Persistent random walk and tracer correlation in fcc copper

Problem

(a) A particle moves on a line at velocity +v or −v, reversing at random at constant rate a. It starts at x = 0, both directions equally likely. Find the equation for its density p(x,t), then ⟨x²⟩ and the diffusion coefficient D.

(b) A walker in d dimensions takes steps ℓeᵢ (eᵢ unit vectors) at intervals τ. Given all earlier steps, the mean of eᵢ₊₁ is c·eᵢ, with mean cosine |c| < 1. Find D and recover (a).

(c) A tracer moves by vacancy exchange in a model of fcc Cu (z = 12 neighbours) at T = 1000 K. Assume ℓ = 0.25 nm, vacancy formation energy E_f = 1.3 eV, migration energy E_m = 0.7 eV, no entropy factors, and evenly spaced jumps. Take the attempt frequency ν = k_Bθ/h, with Debye temperature θ = 343 K (compiled value, Wikipedia). Assume that the vacancy undoes the last jump with probability q = 1/(z − 1); otherwise the next jump is uniform over all z directions. Find the correlation factor, D and the rms displacement after t = 3600 s.

Solution

(a) The densities p₊, p₋ of right and left movers obey

∂p±/∂t = ∓v ∂p±/∂x − a(p± − p∓).

Add and subtract, with p = p₊ + p₋ and j = v(p₊ − p₋):

∂p/∂t = −∂j/∂x, ∂j/∂t = −v² ∂p/∂x − 2aj.

Eliminating j gives the telegrapher equation

∂²p/∂t² + 2a ∂p/∂t = v² ∂²p/∂x². (1)

Multiply by x² and integrate by parts (p = 0 for |x| > vt). Then m = ⟨x²⟩ obeys m″ + 2am′ = 2v², with m(0) = m′(0) = 0. Hence

⟨x²⟩ = (v²/a)[t − (1 − exp(−2at))/(2a)]. (2)

For at ≪ 1 this is v²t². For at ≫ 1 it grows as 2Dt, with D = v²/(2a).

The plot below shows (2) and its two limits on logarithmic axes, with ⟨x²⟩ in units of (v/a)² and time in units of 1/a, so that the curves hold for any v and a. The limits cross at t = 1/a, the mean time between reversals. The full result lies below both and bends smoothly from slope 2 (ballistic) to slope 1 (diffusive) around this time.

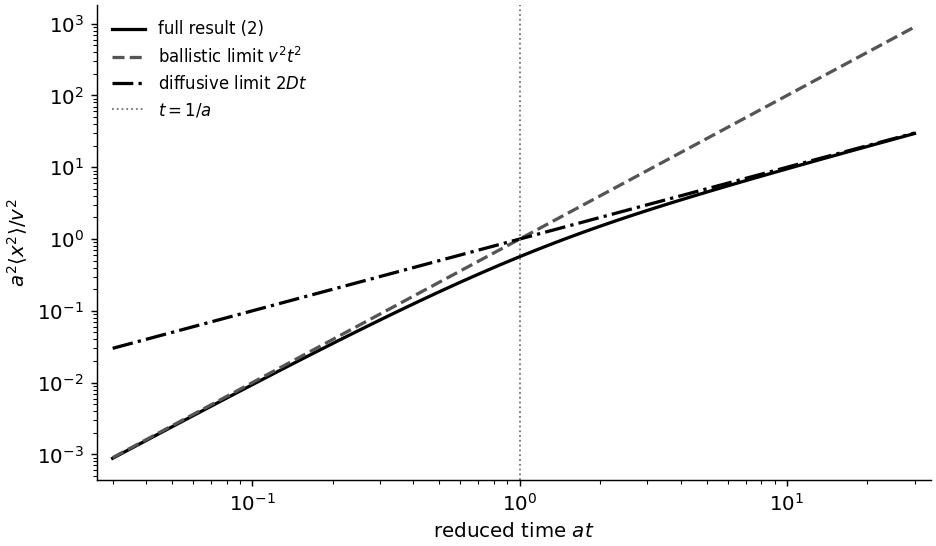

(b) Iterating the conditional mean gives ⟨eᵢ·eᵢ₊ₖ⟩ = cᵏ. Among N steps, N − k pairs lie k apart. Summing over k = 1, …, N − 1, the displacement R satisfies

⟨R²⟩/ℓ² = N + 2Σ(N − k)cᵏ = N(1 + c)/(1 − c) − 2c(1 − cᴺ)/(1 − c)². (3)

With t = Nτ and D the long-time limit of ⟨R²⟩/(2dt),

D = fD₀, f = (1 + c)/(1 − c), D₀ = ℓ²/(2dτ). (4)

D₀ belongs to the uncorrelated walk; f is the correlation factor.

For d = 1, set ℓ = vτ and reverse with probability aτ per step, so c = 1 − 2aτ. As τ → 0 at fixed t, cᴺ → exp(−2at) and (3) becomes (2). This limit has c → 1.

(c) The z jump vectors sum to zero, so the uniform choice adds nothing to the mean step:

c = −q = −1/(z − 1) = −0.0909.

Since c < 0, the discrete result (4) is the one to use, with d = 3:

f = (z − 2)/z = 0.833.

The tracer jump rate is z times the vacancy fraction exp(−E_f/k_BT) times the exchange rate ν exp(−E_m/k_BT). With k_BT = 0.0862 eV and ν = 7.15 × 10¹² s⁻¹,

1/τ = zν exp[−(E_f + E_m)/k_BT] = 7140 s⁻¹,

D₀ = ℓ²/(6τ) = 7.44 × 10⁻¹⁷ m²/s,

D = fD₀ = 6.20 × 10⁻¹⁷ m²/s.

In time t the tracer makes N = 2.57 × 10⁷ jumps. The last term of (3), sign included, lies between 0 and 1 − f = 1/6, negligible beside Nf. So

√⟨R²⟩ = √(6Dt) = 1.16 × 10⁻⁶ m.

In this model, return jumps lower D by 16.7 % and the rms displacement by 8.7 % relative to the uncorrelated walk.